Appendix: Runs needed by a two-level factorial and by one-factor-at-a-time trials

A.1 Premises and conventions

A response y, such as the thickness of a spin-coated resist film, depends on k factors, each of which is set to one of two levels. The coded variable xⱼ is −1 at the low level of factor j and +1 at its high level. Run i has the coded settings xᵢ₁, …, xᵢₖ and gives the single response yᵢ. The model without interactions is

yᵢ = μ + ½ Σⱼ Eⱼ xᵢⱼ + εᵢ.   (A1)

The errors εᵢ have mean zero, a common variance σ² > 0, and are uncorrelated between runs. No particular shape of their distribution is assumed.

The effect Eⱼ is the change in expected response when factor j goes from low to high. This follows from (A1): xⱼ changes by 2, and the coefficient of xⱼ is ½Eⱼ. The model does not assume a straight-line dependence on the physical setting between the two levels, because any function of a variable that takes two values can be written as a constant plus a multiple of xⱼ.

Two plans are compared. The factorial plan has N runs. The one-factor-at-a-time plan has M runs, divided among a baseline and k settings that each differ from the baseline in one factor. The cost of a plan is its number of runs. The requirement is that each effect be estimated with the same variance in both plans.

A.2 Variance of an effect in the factorial plan

The factorial plan is balanced and orthogonal:

Σᵢ xᵢⱼ = 0 for every j, and Σᵢ xᵢⱼ xᵢₗ = 0 for every j ≠ l.   (A2)

The first condition puts N/2 runs at each level of each factor, so N is even. A full factorial with m runs at each of the 2ᵏ combinations, N = m·2ᵏ, meets both conditions. For every combination of the other factors, xⱼ takes the values −1 and +1 equally often, so the terms of each sum cancel in pairs.

Let ȳ₊ be the mean of the N/2 responses with factor j high, and ȳ₋ the mean of the N/2 responses with it low. The effect is estimated by

Êⱼ = ȳ₊ − ȳ₋ = (2/N) Σᵢ xᵢⱼ yᵢ.   (A3)

Insert (A1) into (A3) and take the expectation. The term in μ vanishes by the first condition of (A2). The terms in Eₗ with l ≠ j vanish by the second. Since xᵢⱼ² = 1, what remains is

⟨Êⱼ⟩ = (2/N) · ½Eⱼ · N = Eⱼ.

The estimate is therefore unbiased. Its variance is the sum of the squared weights times σ², because the errors are uncorrelated:

Var(Êⱼ) = σ² Σᵢ (2xᵢⱼ/N)² = σ² · N · 4/N² = 4σ²/N.   (A4)

The number of factors does not appear in (A4). Each of the N responses enters the estimate of each effect, with a weight of magnitude 2/N.

No other N-run plan at the same two levels gives a smaller variance with a linear unbiased estimate. Let Σᵢ cᵢyᵢ be such an estimate of Eⱼ. For its expectation to contain Eⱼ with coefficient 1, the weights must satisfy

½ Σᵢ cᵢxᵢⱼ = 1, that is, Σᵢ cᵢxᵢⱼ = 2.

The Cauchy–Schwarz inequality gives

4 = (Σᵢ cᵢxᵢⱼ)² ≤ (Σᵢ cᵢ²)(Σᵢ xᵢⱼ²) = N Σᵢ cᵢ².

Hence σ² Σᵢ cᵢ² ≥ 4σ²/N, and the factorial plan attains this bound for all k effects at once.

A.3 Variance of an effect in the one-factor-at-a-time plan

Take the baseline with all factors low. A baseline with some factors high is covered by exchanging the names of their levels, which reverses the signs of those effects and leaves the variances unchanged.

Let η₀ be the expected response at the baseline. By (A1),

η₀ = μ − ½ Σₗ Eₗ.

At the setting where factor j alone is high, the expected response is η₀ + Eⱼ. With r runs at each of the k + 1 settings, the plan has

M = (k + 1) r   (A5)

runs. Let ȳ₀ be the baseline mean and ȳⱼ the mean at changed setting j. The estimate

Dⱼ = ȳⱼ − ȳ₀

has expectation (η₀ + Eⱼ) − η₀ = Eⱼ. The two means come from different runs, so their errors are uncorrelated and their variances add:

Var(Dⱼ) = σ²/r + σ²/r = 2σ²/r.   (A6)

It remains to show that this plan gains nothing from a different weighting of its data. Consider any linear unbiased estimate of Eⱼ. Let C₀ be the sum of its weights over the baseline runs and Cₗ the sum over the runs at changed setting l. Its expectation is

C₀η₀ + Σₗ Cₗ(η₀ + Eₗ).

This must equal Eⱼ for all values of η₀ and of the effects. Comparing the coefficients of the effects gives Cⱼ = 1 and Cₗ = 0 for l ≠ j. Comparing the coefficients of η₀ then gives C₀ = −1.

At a setting with r runs and weight sum C, the Cauchy–Schwarz inequality gives a sum of squared weights of at least C²/r, with equality when the weights are equal. The variance of the estimate is therefore at least σ²(1/r + 1/r), which is the variance of Dⱼ. The runs at the other changed settings do not help to estimate Eⱼ, even when the absence of interactions is known and used.

A.4 The run-saving factor

Equating (A6) to (A4) gives

2σ²/r = 4σ²/N, hence r = N/2.   (A7)

This is a whole number because N is even. Each setting of the one-factor-at-a-time plan needs as many runs as the factorial plan has at one level of one factor. Inserting (A7) into (A5) gives

M = (k + 1)N/2, or M/N = (k + 1)/2.   (A8)

This is the run-saving factor. The error variance σ² has cancelled, so the factor does not depend on the noise of the process. For k = 1 it equals 1, since both plans then compare two groups of N/2 runs. For k = 2 it is 3/2, for k = 3 it is 2, and each further factor adds ½.

The same factor compares the variances when the numbers of runs are equal. If N is divisible by k + 1, setting M = N gives r = N/(k + 1), and (A6) becomes

Var(Dⱼ) = 2(k + 1)σ²/N = [(k + 1)/2] · 4σ²/N.

With the same number of runs, the variance of each effect is thus (k + 1)/2 times that of the factorial plan.

A.5 Unequal replication of the baseline

The baseline enters all k comparisons, so extra runs there can lower the total. Let the baseline have n₀ runs, and let n be the smallest number of runs at any changed setting. The requirement that no effect have a variance above 4σ²/N reads

1/n₀ + 1/n ≤ 4/N.   (A9)

The total number of runs satisfies M ≥ n₀ + kn. The Cauchy–Schwarz inequality, applied to the pairs (√n₀, √(kn)) and (1/√n₀, 1/√n), gives

(n₀ + kn)(1/n₀ + 1/n) ≥ (1 + √k)².

Combining this with (A9) yields

M ≥ N(1 + √k)²/4.   (A10)

If run numbers are treated as continuous, equality holds for n₀ = √k · n with n runs at every changed setting and equality in (A9). The smallest possible factor is then (1 + √k)²/4. Its distance from the factor for equal replication is

(k + 1)/2 − (1 + √k)²/4 = (k + 1 − 2√k)/4 = (√k − 1)²/4.   (A11)

This is zero for k = 1 and positive for k > 1. The factor (k + 1)/2 therefore belongs to equal replication, and the best allocation lowers it by the amount in (A11). The lowered factor still exceeds 1 for every k > 1, because 1 + √k is then greater than 2. The factorial plan keeps an advantage under any allocation.

Both curves start at the factorial plan's level for k = 1 and rise above it as k grows, with the best allocation below equal replication for every k > 1. They show the factor M/N against the number of factors, with the variance of each effect held at 4σ²/N and run numbers treated as continuous in the best allocation. The curves are drawn through for the eye, since only whole values of k have a meaning.

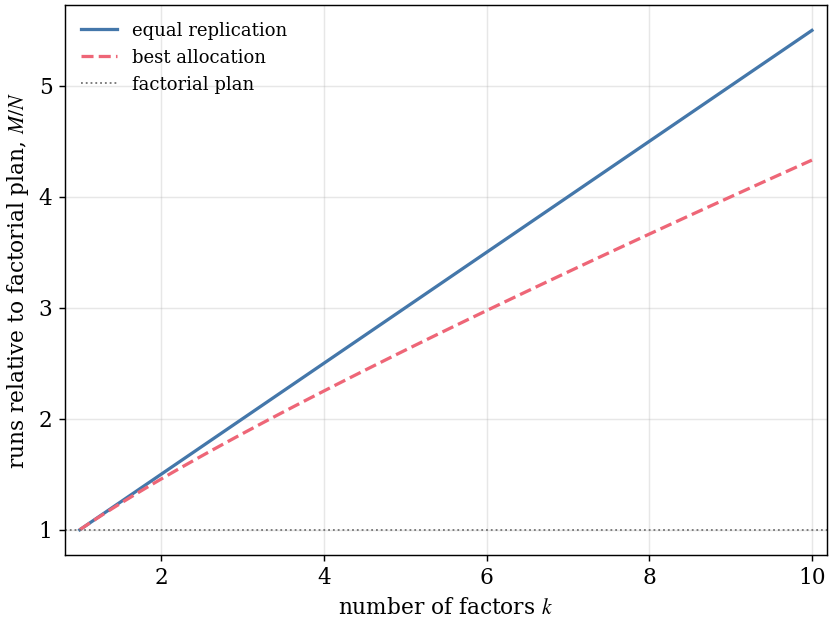

A.6 Correlation between estimated effects

Equation (A8) rests on equal variance for individual effects. Combinations of effects also depend on covariances. In the factorial plan, for j ≠ l,

Cov(Êⱼ, Êₗ) = (4σ²/N²) Σᵢ xᵢⱼxᵢₗ = 0.

In the one-factor-at-a-time plan with equal replication, Dⱼ and Dₗ share the baseline mean, so

Cov(Dⱼ, Dₗ) = Var(ȳ₀) = σ²/r.   (A12)

The change in expected response when both factors go from low to high is Eⱼ + Eₗ under (A1). Its estimated value has the variances

factorial: 4σ²/N + 4σ²/N = 8σ²/N,
one factor at a time: 2σ²/r + 2σ²/r + 2σ²/r = 6σ²/r.

With r = N/2 from (A7), the second variance is 12σ²/N. For the difference Eⱼ − Eₗ the covariance enters with the opposite sign. The variances are then 8σ²/N for the factorial plan and 2σ²/r = 4σ²/N for the other. Matching the variances of the individual effects thus leaves the joint change less precise in the one-factor-at-a-time plan, and the difference of two effects more precise.

A.7 What an interaction changes

The factor (A8) was derived without interactions. To see what an interaction changes, take k = 2 and add one to the model:

yᵢ = μ + ½E₁xᵢ₁ + ½E₂xᵢ₂ + ½E₁₂xᵢ₁xᵢ₂ + εᵢ.   (A13)

When factor 1 goes from low to high at a fixed x₂, the expected response changes by E₁ + E₁₂x₂. The parameter E₁ is now the average of this change over the two levels of factor 2.

In the full factorial, the interaction contributes to ⟨Ê₁⟩ the term

(2/N) · ½E₁₂ Σᵢ xᵢ₁²xᵢ₂ = (E₁₂/N) Σᵢ xᵢ₂ = 0.

The estimate Ê₁ therefore keeps the average effect E₁ as its expectation. The one-factor-at-a-time estimate is taken at x₂ = −1, and its expectation is

⟨D₁⟩ = E₁ − E₁₂.   (A14)

The variances (A4) and (A6) depend on the weights and the errors alone, so they are unchanged. With E₁₂ ≠ 0, however, the two plans estimate different quantities.

The full factorial also estimates the interaction, by

Ê₁₂ = (2/N) Σᵢ xᵢ₁xᵢ₂yᵢ.

Its weights again have magnitude 2/N, so its variance is 4σ²/N. The one-factor-at-a-time plan cannot estimate E₁₂. Adding δ(1 + x₁)(1 + x₂) to the expected response changes E₁₂ by 2δ, yet this term vanishes at all three settings of the plan, since at each of them at least one factor is low. Data from these settings cannot distinguish the two values of E₁₂.

A.8 Numerical illustration: resist thickness against spin speed and bake temperature

Consider a model spin-coating process with k = 2. Factor 1 is the spin speed, with levels 2000 and 3000 revolutions per minute. Factor 2 is the bake temperature, with levels 363 K and 383 K. One run is one wafer, coated and baked at its own settings, and y is its film thickness. The run-to-run standard deviation is assumed to be σ = 3 nm. Each effect is to be estimated with a standard error of 1.5 nm.

Factorial plan. Solving (A4) for N gives

N = 4σ²/(standard error)² = 16 runs,

which is 4 wafers at each of the four combinations of speed and temperature.

One-factor-at-a-time plan. Equation (A7) requires r = 8 wafers at each of three settings: the baseline, the changed speed and the changed temperature. The total is

M = 3r = 24 runs,

so M/N = 1.5, in agreement with (k + 1)/2 for k = 2. The factorial plan saves 8 wafers.

Unequal replication does not reduce this total. The bound (A10) gives M ≥ 23.3. Run numbers are whole and the bound lies above 23, so at least 24 runs are needed. Equal replication attains this number.

To complete the example, let the factorial plan return the following made-up mean thicknesses. The first sign refers to speed and the second to bake temperature.

ȳ₋₋ = 521 nm
ȳ₊₋ = 470 nm
ȳ₋₊ = 512 nm
ȳ₊₊ = 463 nm

Since the four combinations have equal numbers of wafers, (A3) becomes half the difference between two sums of means:

Speed: Ê₁ = ½(ȳ₊₋ + ȳ₊₊ − ȳ₋₋ − ȳ₋₊) = −50 nm.
Bake temperature: Ê₂ = ½(ȳ₋₊ + ȳ₊₊ − ȳ₋₋ − ȳ₊₋) = −8 nm.
Interaction: Ê₁₂ = ½(ȳ₋₋ + ȳ₊₊ − ȳ₊₋ − ȳ₋₊) = 1 nm.

Each of the three estimates has the required standard error of 1.5 nm, and all three come from the same 16 wafers. The one-factor-at-a-time plan would spend 24 wafers to give the speed and temperature effects the same standard error, and would leave the interaction undetermined.